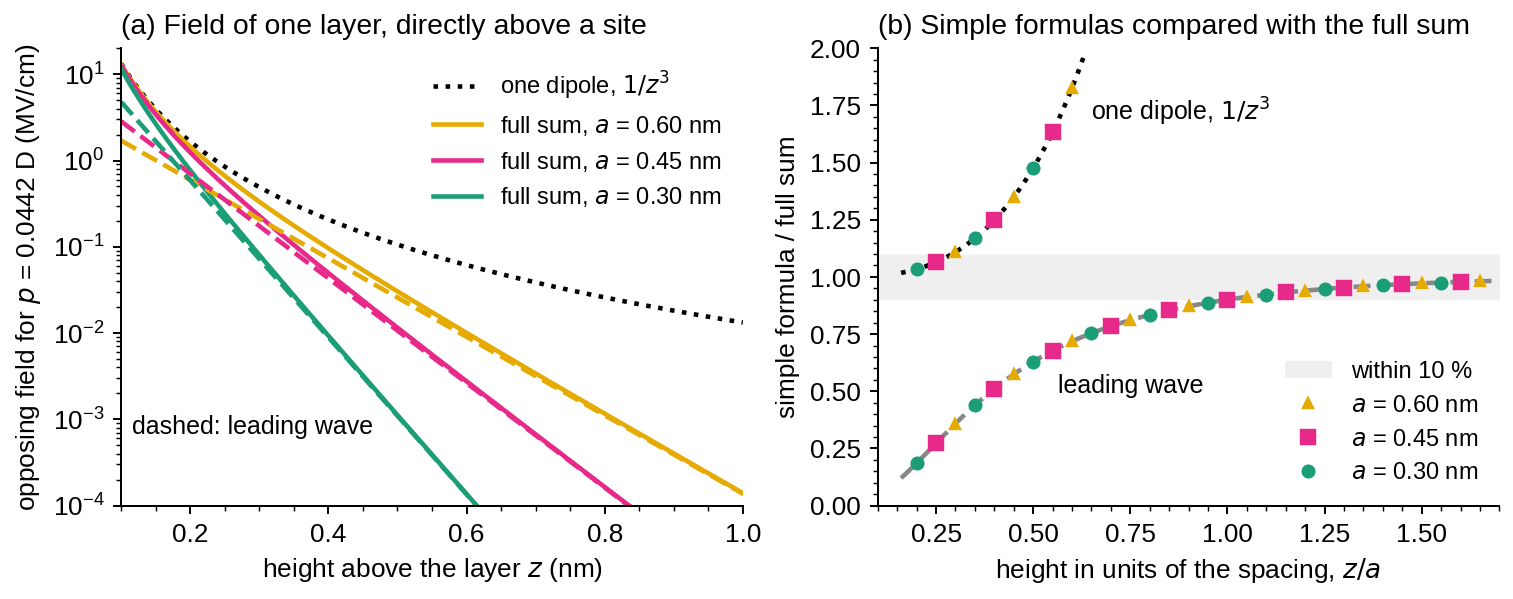

This type of figure has two jobs. The left panel shows what kind of law holds in each region, and the right panel shows how far you can trust it. Here the exact result is a lattice sum: the field of equal, static point dipoles $p$ in vacuum, aligned in the plane of a square lattice of spacing $a$, at height $z$ directly above a site. There the field points against the dipoles. Two short formulas compete to replace the sum:

$$E_\text{dip}=\frac{p}{4\pi\varepsilon_0}\,\frac{1}{z^3},\qquad E_\text{wave}=\frac{p}{4\pi\varepsilon_0}\,\frac{8\pi^2}{a^3}\,e^{-2\pi z/a}.$$

The first keeps only the dipole underneath. The second treats the layer as a sum of waves along the plane and keeps those of longest wavelength, which die out most slowly with height.

**Step 1: identify the laws by shape.** In panel (a) the vertical axis is logarithmic and the horizontal one linear, so an exponential is a straight line and a power law stays curved. Follow a solid curve from left to right. It leaves the dotted curve and straightens onto its own dashed line.

The slope gives the decay length. The teal curve passes $10^{-2}$ near 0.40 nm and $10^{-4}$ near 0.615 nm, so the field falls by a factor $e$ every $0.215/\ln 100 = 0.047$ nm. The formula says $a/2\pi = 0.048$ nm. The lattice spacing can thus be read from the slope alone, without knowing $p$.

**Step 2: don't judge accuracy here.** An error of 10 % shifts a curve by only $\log_{10}1.1 = 0.04$ of a decade, on an axis that spans more than five. Curves that seem to merge may still differ by more than you can accept. That is why panel (b) divides each formula by the full sum.

**Step 3: check that the range is general.** In panel (b) the three colours fall on common curves once height is measured in spacings. The spacing is the only length in the lattice, and $p$ cancels in the ratio. A limit read here therefore holds for every $a$ and $p$ in this model.

**Step 4: read the range.** Look for where each branch crosses the edge of the grey band. To within 10 %:

- **One dipole:** good for $z \lesssim 0.3a$.
- **Leading wave:** good for $z \gtrsim 1.0a$.
- **Between them:** use the full sum.

The side of 1 on which a branch lies gives the sign of its error. One formula is always too large over the range drawn and the other always too small, so even in the gap they bracket the answer.

**Step 5: ask what sets the limit.** The next waves run along the diagonals of the lattice and are shorter by $\sqrt2$. Relative to the leading ones they contribute

$$\sqrt2\,e^{-2\pi(\sqrt2-1)z/a},$$

which is 0.10 at $z=a$. This accounts for nearly all of the shortfall of the magenta square at $z/a = 1$. The same expression tells you what a stricter tolerance costs: it drops to 0.01 at $z \approx 1.9a$, just beyond the panel.

**Step 6: use the gap as a correction chart.** Take $a = 0.60$ nm and $z = 0.30$ nm, where $z/a = 0.50$. For the dipole moment in the figure, the one-dipole formula gives 0.49 MV/cm. Now read the upper teal circle at 0.50 in panel (b) and divide by its value. That circle was calculated for a different spacing, but by step 3 it serves just as well. Your quotient should land on the solid yellow curve in panel (a) at 0.30 nm.

**Step 7: turn the range back into lengths.** For $a = 0.45$ nm, the one-dipole formula works below about 0.13 nm and the leading wave above about 0.45 nm. The first distance is comparable to a chemical bond, where a real molecular unit no longer acts as a point. For layers stacked site above site at a height of one spacing or more, the exponential is the useful shortcut.